Dear colleague,

Three failure counts fix the largest copper antenna your hafnium dioxide gates can carry, together with its error. The data are made for the exercise, so the results describe the model and no real film.

Let a gate of area S₀ survive an injected charge per area Q with probability exp[−(Q/Q₀)^m]. I take the Weibull scale Q₀ and shape m to be independent of current density and the same on the bench and in the plasma. Patches of the uniform oxide break down independently, and one breakdown fails the gate. Survival probabilities then multiply, so their logarithm is proportional to the gate area S, and the failure fraction is

F = 1 − exp[−(S/S₀)(Q/Q₀)^m].  (1)

During the etch, let the exposed copper collect a constant net current density J, independent of antenna size and gate voltage, and pass all its current through the gate. With A the ratio of collecting area to gate area, Q = AJt after time t. Since F rises with A, solving (1) at an allowed fraction F* gives

A_max = (Q₀/(Jt)) [(S₀/S)(−ln(1 − F*))]^(1/m).  (2)

Suppose you test three separate batches of N = 400 gates, each gate of area S₀ = 1 µm²:

1. Bench stress to Q₁ = 0.5 C/cm²: 41 fail.
2. Bench stress to Q₂ = 3.0 C/cm²: 341 fail.
3. Etch for t = 30 s with antenna ratio A₃ = 1000: 187 fail.

Define y = ln[−ln(1 − F)], so that (1) becomes y = m ln(Q/Q₀) at S = S₀. Your fractions give y₁ = -2.224, y₂ = 0.649 and y₃ = -0.462. With Δ = y₂ − y₁,

m = Δ/ln(Q₂/Q₁) = 1.60,
Q₀ = Q₁ exp(−y₁/m) = 2.00 C/cm²,
J = (Q₀/(A₃t)) exp(y₃/m) = 0.0500 mA/cm².

Now allow F* = 0.0001 for gates of area S = 0.02 µm² in the same etch. Put y* = ln[(S₀/S)(−ln(1 − F*))] = -5.298. Inserting J into (2) cancels Q₀:

A_max = A₃ exp[(y* − y₃)/m] = 49.  (3)

A common calibration factor in Q₁ and Q₂ therefore multiplies Q₀ and J but leaves m and A_max unchanged.

For the random errors I keep counting noise alone, to first order, evaluated at the observed fractions. A binomial fraction has variance F(1 − F)/N, and dy/dF = −1/[(1 − F) ln(1 − F)], so y has variance

σ² = F/[N(1 − F) ln²(1 − F)].

This gives σ₁ = 0.16, σ₂ = 0.063 and σ₃ = 0.074. Differentiating the solutions above,

δm/m = (δy₂ − δy₁)/Δ,
δln Q₀ = (y₁δy₂ − y₂δy₁)/(mΔ),
δln J = [Δδy₃ − (y₂ − y₃)δy₁ − (y₃ − y₁)δy₂]/(mΔ).

The batches are independent, so their contributions add in quadrature. The relative standard errors are 5.9% for m, 3.7% for Q₀ and 6.4% for J.

These three estimates share data, so for A_max I return to the independent y values. From (3), with k = (y₃ − y*)/Δ = 1.68,

δln A_max = [k(δy₂ − δy₁) − δy₃]/m,
var(ln A_max) = [k²(σ₁² + σ₂²) + σ₃²]/m².

One standard error in ln A_max thus spans ratios from 41 to 59. The factor k is the extrapolation distance in units of your bench interval, and it amplifies the error of the slope. Batch 1 supplies 81% of the variance. Each contribution falls as the inverse of its batch size, and the sizes are equal, so your next gates reduce the error most if they go to the low-charge bench test.

How far from your data does A_max lie? The plot shows the antenna ratio against y = ln[−(S₀/S) ln(1 − F)] for the 30 s etch, with curves one standard error in ln A to either side and the bench batches placed at their equivalent ratios Q/(Jt). The error band is narrowest at the etched batch and widens over the 1.68 bench intervals down to y*, where A_max = 49 lies well below all three batches.

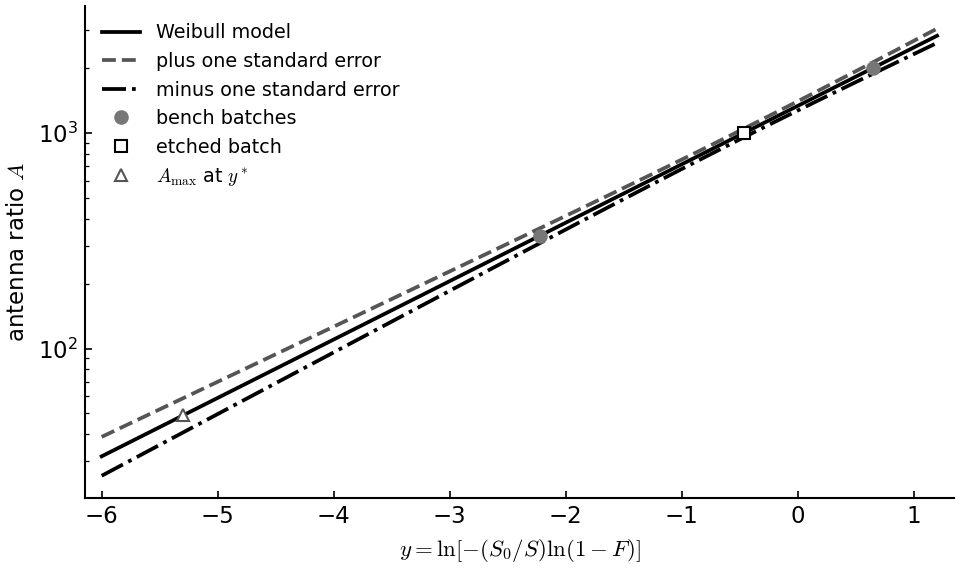

